# Entry speeds for two ions at a sheath edge

A plasma with 2 eV electrons contains two cold positive ions, 40% $\mathrm{H_3^+}$ and 60% $\mathrm{N_2H^+}$ at the edge of a collisionless sheath. Alone, each ion would have to enter at its Bohm speed $c_j=\sqrt{T_e/M_j}$ or faster, where $T_e$ is the electron temperature in energy units and $M_j$ the ion mass. Just inside the edge, $S$ is the fractional fall in total ion density divided by that in electron density. With zero field at the edge, the potential can fall steadily to the wall only if $S\le1$. Leilani and Daniyar have the calculated map of $S$ in front of them.

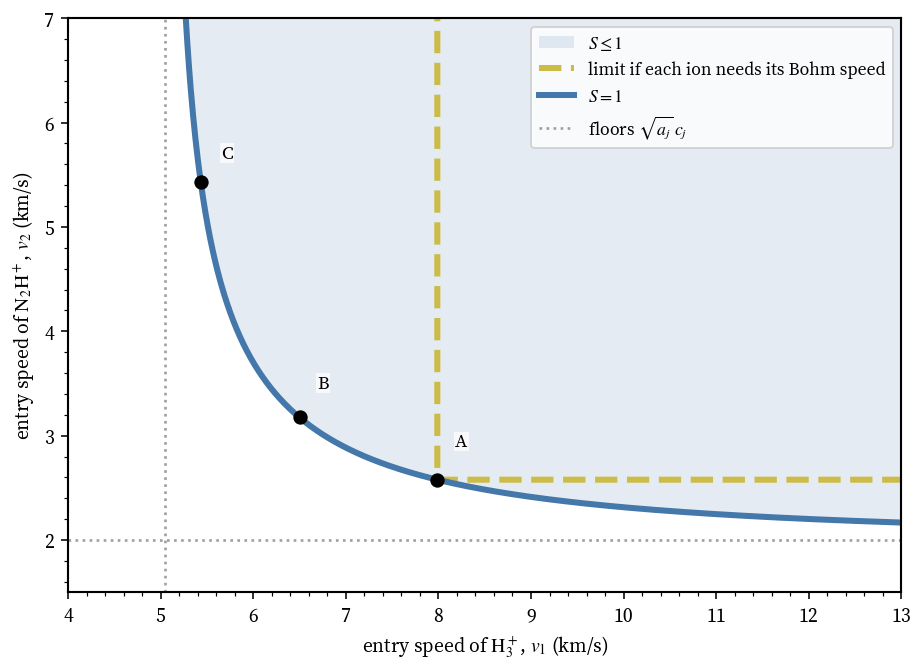

**Leilani:** I see two separate limits, one for each ion. They are the dashed lines, and they meet at A.

**Daniyar:** I see one limit, shared by both ions.

**Leilani:** But at A both ions have exactly their Bohm speeds, and $S=1$.

**Daniyar:** Follow the shading left from the vertical dashed line. It doesn't stop there. It runs on to the blue curve, and B lies on that curve.

**Leilani:** So at B the $\mathrm{H_3^+}$ is allowed in below its Bohm speed. The dashed lines are sufficient, then, but not necessary. What makes up for the slow ion?

**Daniyar:** The height of B. As ions accelerate they thin out, and ion $j$ does so $(c_j/v_j)^2$ times as fast as the electrons. For $\mathrm{H_3^+}$ at B that is $(8.0/6.5)^2\approx1.5$, which is too fast. For $\mathrm{N_2H^+}$ it is $(2.6/3.2)^2\approx0.66$.

**Leilani:** Weighted by their shares, $0.4\times1.5+0.6\times0.66\approx1.0$. The sheath feels only the total charge, so the heavy ion can cover for the light one.

**Daniyar:** And the price of that cover changes. From A to B, $\mathrm{H_3^+}$ gives up 1.5 km/s. Read how much $\mathrm{N_2H^+}$ has to gain. Then do the same from B to C.

**Leilani:** The second step to the left is shorter, yet the climb is several times higher. Is there a point where no climb is enough?

**Daniyar:** Suppose $\mathrm{N_2H^+}$ were so fast that it hardly thinned at all. Its term in $S$ would vanish, leaving $0.4\,(c_1/v_1)^2\le1$.

**Leilani:** So $v_1$ can't go below $\sqrt{0.4}\,c_1$, about 63% of the Bohm speed. That's the vertical dotted line, and the curve steepens because it is closing in on it. The horizontal one must be the same floor for $\mathrm{N_2H^+}$.

**Daniyar:** Now compare C's two coordinates.

**Leilani:** They're equal! The ions enter side by side, despite a nearly tenfold difference in mass. Does the sheath prefer that to A?

**Daniyar:** No, it accepts either. The plasma upstream sets the separate speeds. Friction between the two ions, for example, draws them closer together.